Three simple density profiles compete to describe cold, non-interacting fermions in a flat, two-dimensional trap, $v=\lambda r^s$. The kinetic energy is Thomas-Fermi: each point is treated as a piece of uniform gas. Each profile has its best width, and its energy is compared with the true minimum of this model.

Each wins somewhere: the Gaussian in the softest traps, the parabola in the middle, the uniform disc in the steepest. Find the power $s$ at which the dotted curve passes below the dashed one, and keep that number.

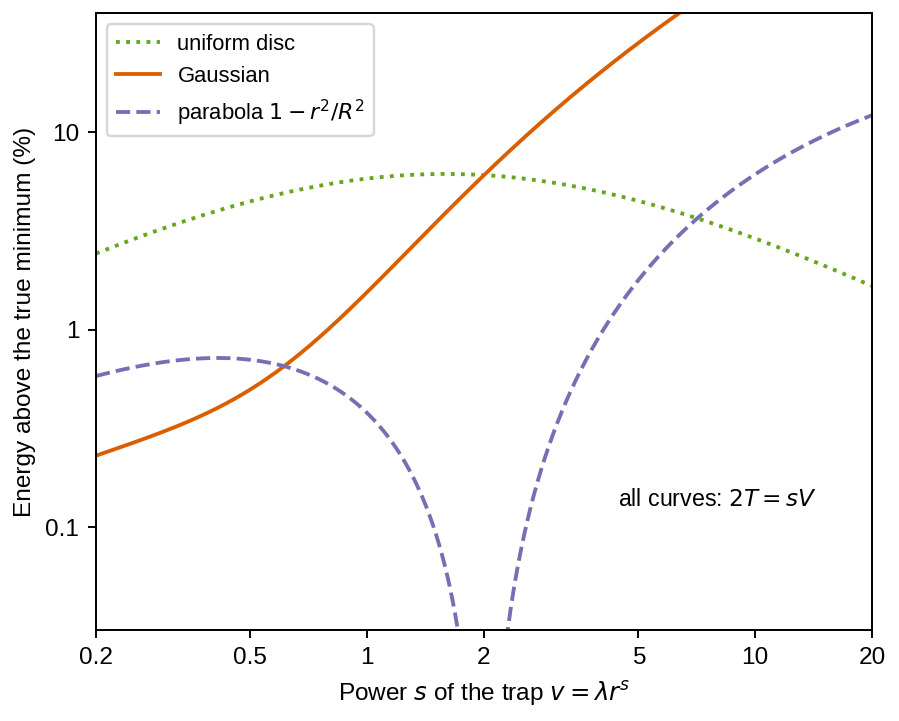

**Prediction: confine the fermions to a line instead of a plane, and the uniform profile will take over at $s\approx3.7$, little more than half the power you just read.**

The handover can be calculated without knowing the true minimum, since both profiles are measured against it. Let $A$ be the kinetic integral of a profile of unit width holding one particle, and $B$ its mean $r^s$. At the best width the energy is proportional to $(A^sB^2)^{1/(s+2)}$, so two profiles tie when their $A^sB^2$ are equal. For disc and parabola in the plane this gives

$$\left(\tfrac34\right)^s\left(1+\tfrac s4\right)^2=1.$$

Put your reading in: the left side should come out close to 1.

On a line, the kinetic energy density grows as $n^3$ instead of $n^2$, where $n$ is the particle density. The uniform profile has $A=\tfrac14$ and the parabola $A=\tfrac{27}{70}$; their mean values of $|x|^s$ are $\tfrac1{s+1}$ and $\tfrac3{(s+1)(s+3)}$. The tie becomes

$$\left(\tfrac{35}{54}\right)^s\left(1+\tfrac s3\right)^2=1,$$

which gives $s\approx3.7$. The cube makes crowding at the centre more expensive, which favours the flat profile.

The deep notch in the dashed curve should change too. In the plane, the true density is proportional to $\mu-v$, with $\mu$ the energy of the highest filled state. The power at the notch makes this exactly a parabola. On a line the density follows $\sqrt{\mu-v}$, and no power $s$ turns that into a parabola. The notch must therefore acquire a floor. At $s=2$ the ratio of the parabola's energy to the minimum is $6\pi/\sqrt{350}=1.0076$, an excess of 0.76%. At $s=1$ it is $(8/7)^{1/3}(15/16)^{2/3}=1.0015$, only 0.15%.

So the redrawn figure should show a rounded dip, shifted towards softer traps, where the present curve plunges out of the frame. The parabola would still have a range of traps in which it is the best of the three, but none in which it is exact.